\section*{Thermodynamic factor and composition fluctuations: limits and scaling}

\subsection*{1. Conventions}

Binary solution at fixed $T$ and $P$; species 1 is Cu, species 2 is Ni; $x_1=x$, $x_2=1-x$. $g(x)$ is the Gibbs energy per atom, primes are derivatives with respect to $x$, and $\rho$ is the mean number of atoms per volume. With molar energies, $k_BT$ becomes $RT$. Activities: $\mu_i=\mu_i^\circ+k_BT\ln a_i$. Stability is assumed: $g''>0$ and compressibility $\kappa_T>0$.

\subsection*{2. The relation}

\textbf{Activities.} Gibbs--Duhem, $x_1\,d\ln a_1+x_2\,d\ln a_2=0$, together with $dx_2=-dx_1$ gives
\begin{equation}
\Phi\equiv\frac{d\ln a_1}{d\ln x_1}=\frac{d\ln a_2}{d\ln x_2}.
\end{equation}
Since $g'=\mu_1-\mu_2$, one more derivative gives $g''=k_BT\,\Phi(1/x_1+1/x_2)$, so
\begin{equation}
\Phi=\frac{x_1x_2\,g''}{k_BT}.
\end{equation}

\textbf{Open mixture.} In a fixed volume $V$ open to both species, let $N$ be the mean total number and define
\begin{equation}
\Delta x=\frac{x_2\Delta N_1-x_1\Delta N_2}{N},\qquad S_{cc}(0)=N\langle(\Delta x)^2\rangle .
\end{equation}
The covariance matrix of $(N_1,N_2)$ is $k_BT\,M^{-1}$, with $M_{ab}=(\partial\mu_a/\partial N_b)_{T,V}$. Passing from fixed $V$ to fixed $P$,
\begin{equation}
M=\frac{g''}{N}\,ww^{T}+\frac{1}{V\kappa_T}\,vv^{T},\qquad w=(x_2,-x_1)^T,
\end{equation}
where $v$ holds the partial volumes per atom. Choose $y$ with $v^Ty=0$ and $w^Ty=N/g''$. Then $My=w$, hence $w^TM^{-1}w=N/g''$. The compressibility drops out:
\begin{equation}
S_{cc}(0)=\frac{k_BT}{g''}=\frac{x_1x_2}{\Phi}.
\end{equation}

\textbf{Kirkwood--Buff form.} Define $G_{ab}$ by
\begin{equation}
\frac{\langle\Delta N_a\Delta N_b\rangle}{N}=x_a\delta_{ab}+\rho x_ax_bG_{ab}.
\end{equation}
In an isotropic fluid $G_{ab}=4\pi\int_0^\infty(g_{ab}-1)r^2dr$, with $g_{ab}$ the pair distribution function. Inserting (6) in (3),
\begin{equation}
\frac1\Phi=1+x_1x_2D,\qquad D\equiv\rho\,(G_{11}+G_{22}-2G_{12}).
\end{equation}

\textbf{Crystal.} Take $N$ sites, all filled, free of external stress, with atoms exchanged at fixed $\mu_1-\mu_2$. Then $\Delta N_2=-\Delta N_1$ and $\langle(\Delta N_1)^2\rangle=k_BT\,\partial N_1/\partial(\mu_1-\mu_2)=Nk_BT/g''$. Equation (5) holds again, and (6) gives
\begin{equation}
\rho G_{12}=-\frac1\Phi,\quad \rho G_{11}=\frac{x_2/\Phi-1}{x_1},\quad \rho G_{22}=\frac{x_1/\Phi-1}{x_2}.
\end{equation}
Their combination is (7). For $\Phi=1$ each $\rho G_{ab}$ is $-1$ and $D=0$.

\subsection*{3. Model and dimensionless groups}

Model fcc Cu--Ni alloy: a regular solution with interaction energy $\Omega$ per atom,
\begin{equation}
g=x_1\mu_1^\circ+x_2\mu_2^\circ+k_BT(x_1\ln x_1+x_2\ln x_2)+\Omega x_1x_2 .
\end{equation}
For waves of wavevector $q$ add the cubic lattice parameter $a$ and a coherency energy $K$ per atom (section 6). Three energies ($k_BT,\Omega,K$), two lengths ($1/q,a$) and two pure numbers ($x,N$) leave five groups:
\begin{equation}
x,\qquad \omega=\frac{\Omega}{k_BT},\qquad \frac{K}{k_BT},\qquad qa,\qquad N .
\end{equation}
For the stress-free crystal as $N\to\infty$, two of them merge. From (2) and (9),
\begin{equation}
\Phi=1-\theta,\qquad \theta=2\omega x_1x_2=\frac{T_s}{T},\qquad T_s=\frac{2\Omega x_1x_2}{k_B}.
\end{equation}
All compositions and temperatures fall on one curve, $S_{cc}(0)/(x_1x_2)=1/(1-\theta)$. In Kirkwood--Buff terms $D=2\omega/(1-\theta)$.

\textbf{Numbers.} The assumed interaction energy is $\Omega$ = 100 meV. At $x$ = 0.5 the spinodal temperature is $T_s$ = 580 K. At $T$ = 1000 K: $\omega$ = 1.16, $\Phi$ = 0.420, $S_{cc}(0)$ = 0.596, $D$ = 5.53.

\subsection*{4. Composition and temperature}

\textbf{Dilute, $x\to0$ at fixed $\omega$.}
\begin{equation}
\Phi=1-2\omega x+O(x^2),\qquad S_{cc}(0)=x+(2\omega-1)x^2+O(x^3).
\end{equation}
The leading term is the Poisson value $\langle(\Delta N_1)^2\rangle=Nx$. The correction changes sign at $\omega=1/2$: below it site exclusion wins, above it attraction between like atoms. The Ni-rich and Cu-rich ends are mirror images.

\textbf{Crossover in $x$.} Take $\theta=1/2$, where the fluctuations are twice the ideal ones. For $\omega\ge1$ this happens at
\begin{equation}
x_\times=\tfrac12\left(1-\sqrt{1-1/\omega}\right)
\end{equation}
and at $1-x_\times$. For $0<\omega<1$ no composition reaches it. At 1000 K the model gives $x_\times$ = 0.314.

\textbf{Hot, $T\gg T_s$ ($\Omega>0$).}
\begin{equation}
S_{cc}(0)=x_1x_2\left[1+\frac{T_s}{T}+O\!\left(\frac{T_s^2}{T^2}\right)\right].
\end{equation}

\textbf{Near the spinodal, $T\to T_s^+$.}
\begin{equation}
S_{cc}(0)=x_1x_2\left[\frac{T_s}{T-T_s}+1\right].
\end{equation}
The first term diverges; the second is the leading correction and completes the expression. The two terms are equal at $T=2T_s$, the same crossover $\theta=1/2$; for this alloy it lies at 1160 K.

\textbf{Ordering side, $\Omega<0$.} Now $\theta=-|\theta|$ and
\begin{equation}
S_{cc}(0)=\frac{x_1x_2}{1+|\theta|}\simeq
\begin{cases}
x_1x_2(1-|\theta|), & |\theta|\ll1,\\[2pt]
\dfrac{1}{2|\omega|}\left(1-\dfrac1{|\theta|}\right), & |\theta|\gg1.
\end{cases}
\end{equation}
The crossover is $|\theta|=1$. Section 5 shows that the disordered state is unstable for $|\theta|>3$.

\subsection*{5. Wavelength}

Write the composition as $x+u_j$ on site $j$, with $u_q=N^{-1}\sum_j u_je^{-iq\cdot R_j}$ and $S(q)=N\langle|u_q|^2\rangle$. Let the $12$ nearest neighbours carry $\Omega$, as an energy $\Omega/12$ per unlike bond. In mean field the free energy to second order is $\frac N2\sum_qA(q)|u_q|^2$, with
\begin{equation}
A(q)=\frac{k_BT}{x_1x_2}-2\Omega\gamma(q),\qquad \gamma(q)=\frac{1+2\cos(qa/2)}{3}\quad(q\parallel[100]).
\end{equation}
Here 8 neighbours lie in adjacent (100) planes and 4 in the same plane. Equipartition gives $S(q)=k_BT/A(q)$. Hence, for $K=0$,
\begin{equation}
\frac{x_1x_2}{S(q)}=1-\theta\gamma(q).
\end{equation}

\textbf{Long waves.} $1-\gamma=q^2a^2/12+O(q^4)$, so
\begin{equation}
\frac{x_1x_2}{S(q)}=\Phi+\theta\,\frac{q^2a^2}{12}+O(q^4).
\end{equation}

\textbf{Short waves.} With $q=2\pi/a-p$ and $pa\ll1$,
\begin{equation}
\frac{x_1x_2}{S(q)}=1+\frac\theta3-\theta\,\frac{p^2a^2}{12}+O(p^4).
\end{equation}
For $\theta>0$ fluctuations are enhanced at small $q$ and suppressed at $q=2\pi/a$. They pass through the ideal value at $\gamma=0$, that is $qa=4\pi/3$.

\textbf{Bound on ordering.} For $\theta<0$ the right side of (20) at $p=0$ vanishes at $|\theta|=3$. Stability against this wave therefore requires $\Phi<4$, and $S_{cc}(0)$ stays above $x_1x_2/4$.

\subsection*{6. Coherency}

A composition wave in a coherent crystal must keep its lattice planes matched; a uniform change of the whole stress-free crystal does so without elastic strain. Let $\eta=d\ln a/dx$. For a wave along $[100]$ the elastic strain in the plane is $-\eta u$. Zero normal stress sets the normal elastic strain to $2C_{12}\eta u/C_{11}$. Linear elasticity then gives the energy density $Y\eta^2u^2$, with
\begin{equation}
Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.
\end{equation}
With $a^3/4$ the volume per atom, $A(q)$ gains $K=\eta^2Ya^3/2$. As $q\to0$ along $[100]$,
\begin{equation}
\Phi_w\equiv\lim_{q\to0}\frac{x_1x_2}{S(q)}=\Phi+\frac{x_1x_2K}{k_BT}=\frac{T-T_s+T_e}{T},\qquad T_e=\frac{x_1x_2K}{k_B}.
\end{equation}
So long-wave fluctuations measure $\Phi_w$, and $\Phi$ follows after subtracting $T_e/T$.

\textbf{Regimes} ($\Omega>0$). For $T-T_s\gg T_e$, $\Phi_w=\Phi\,[1+T_e/(T-T_s)]$ and coherency is a small correction. For $0<T-T_s\ll T_e$, $\Phi_w\simeq T_e/T$ and the waves stay finite while $S_{cc}(0)$ diverges. The crossover is $T=T_s+T_e$.

\textbf{Numbers.} Compiled room-temperature constants (D. N. Blaschke): $C_{11}$ = 168.3 and $C_{12}$ = 121.2 GPa for Cu, 248.1 and 154.9 GPa for Ni. The model interpolates them linearly in $x$ and holds them fixed in $T$. With assumed $a$ = 0.36 nm and assumed $\eta$ = 0.025: $Y$ = 163 GPa, $K$ = 14.8 meV, $T_e$ = 43.1 K. The coherency crossover lies at 623 K.

The composition fluctuations $S_{cc}(0)$ of the stress-free crystal and $x_1x_2/\Phi_w$ of long coherent waves along $[100]$ are plotted against $T-T_s$, with $x$ = 0.5, $\Omega$ = 100 meV and $K$ = 14.8 meV held fixed. Far above $T-T_s=T_e$ the two curves approach each other; far below it $S_{cc}(0)$ keeps growing towards the spinodal, while the wave value levels off.

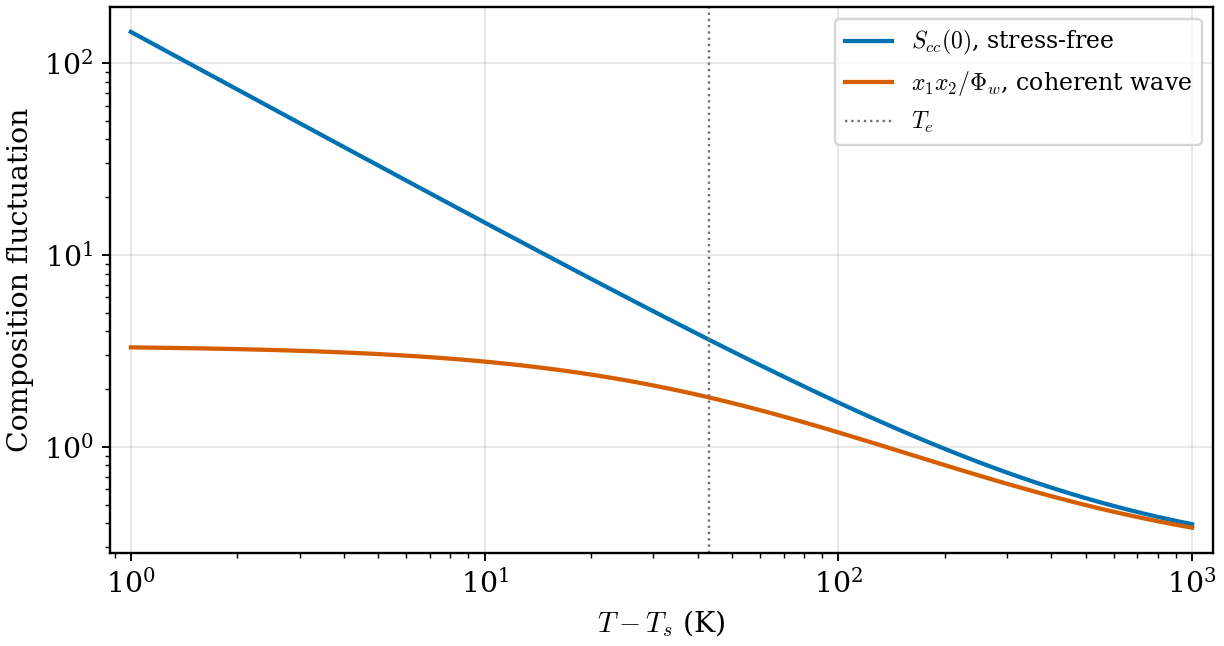

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $\Phi$ & $S_{cc}(0)$ & $x_1x_2/\Phi_w$\\ \hline
650 & 0.107 & 2.33 & 1.44\\
1000 & 0.420 & 0.596 & 0.540\\
1200 & 0.516 & 0.484 & 0.453
\end{tabular}
\end{center}

\subsection*{7. Reading $\Phi$ from a simulated box}

Add $T_e/T$ to (18), keeping $K$ at its long-wave value for the waves used. For $\theta>0$,
\begin{equation}
S(q)\simeq\frac{x_1x_2/\Phi_w}{1+q^2\xi^2},\qquad \xi=a\sqrt{\frac{\theta}{12\,\Phi_w}} .
\end{equation}
For $\xi\gg a$ the crossover wavelength, where $S(q)$ has fallen to half its long-wave value, is $2\pi\xi$. A periodic box of $n$ cells along $[100]$ has smallest wavevector $q_1=2\pi/(na)$. Let $F(q)=x_1x_2/S(q)$ and $s=q_1a/2=\pi/n$.

\begin{itemize}
\item One wave: $F(q_1)-\Phi_w=\theta s^2/3+O(s^4)$. The bias falls as $n^{-2}$.
\item Two waves: the quadratic term cancels in
\begin{equation}
F_2=\frac{4F(q_1)-F(2q_1)}{3}=\Phi_w+\frac{\theta s^4}{9}+O(s^6),
\end{equation}
and the bias falls as $n^{-4}$.
\end{itemize}

\textbf{Numbers} at 1000 K, $n$ = 10. $\xi$ = 0.116 nm, shorter than $a$, so the crossover is taken from (18) with $T_e/T$ added: $F(q)=2\Phi_w$ at a wavelength of 0.639 nm. The model yields $F(q_1)$ = 0.4818, $F_2$ = 0.4635 and $\Phi_w$ = 0.4629. Subtracting $T_e/T$ = 0.0431 from $F_2$ returns 0.4204, against $\Phi$ = 0.4198.

\subsection*{8. Number of atoms}

Consider the whole stress-free crystal at mean composition $x=1/2$ with $\Omega>0$. For size scaling, couple all pairs of sites equally, so that the energy is $N\Omega x_1x_2$ at every composition. With $u=x-\frac12$ and $\Phi=1-\omega/2$, Stirling's formula for the number of arrangements gives the weight
\begin{equation}
\ln W=\text{const}-N\left(2\Phi u^2+\tfrac43u^4\right)+2u^2+\dots
\end{equation}

\textbf{Large $N$ at fixed $\Phi>0$.} The Gaussian variance is $1/(4N\Phi)$. First-order perturbation by the other two terms gives
\begin{equation}
N\langle u^2\rangle=\frac1{4\Phi}\left[1-\frac{1-\Phi}{N\Phi^2}+O(N^{-2})\right].
\end{equation}
The correction vanishes for the ideal solution.

\textbf{At $\Phi=0$.} The quartic term controls the width:
\begin{equation}
N\langle u^2\rangle\simeq c\sqrt N,\qquad c=\frac{\sqrt3}{2}\,\frac{\Gamma(3/4)}{\Gamma(1/4)} .
\end{equation}

\textbf{Crossover.} Equating the two leading forms,
\begin{equation}
\Phi_\times=\frac{1}{4c\sqrt N},\qquad T_\times-T_s=\frac{T_s\Phi_\times}{1-\Phi_\times}.
\end{equation}
For a cube of $n^3$ cells, $N=4n^3$ = 4000. Then $\Phi_\times$ = 0.0135 and $T_\times-T_s$ = 7.94 K. At 1000 K the root-mean-square composition fluctuation of the cube is $\sqrt{S_{cc}(0)/N}$ = 0.0122.

\subsection*{9. Crossovers collected}

\begin{center}
\begin{tabular}{lll}
Varied & Crossover & Separates\\ \hline
$x$ or $T$, $\Omega>0$ & $\theta=1/2$ & near-ideal / near-spinodal\\
$x$ or $T$, $\Omega<0$ & $|\theta|=1$ & near-ideal / interaction-limited\\
$q$, $\Omega>0$, $\xi\gg a$ & $q\xi=1$ & plateau / decay\\
$T-T_s$ & $T_e$ & stress-free / coherency-limited\\
$N$ & $1/(16c^2\Phi^2)$ & quartic / Gaussian
\end{tabular}
\end{center}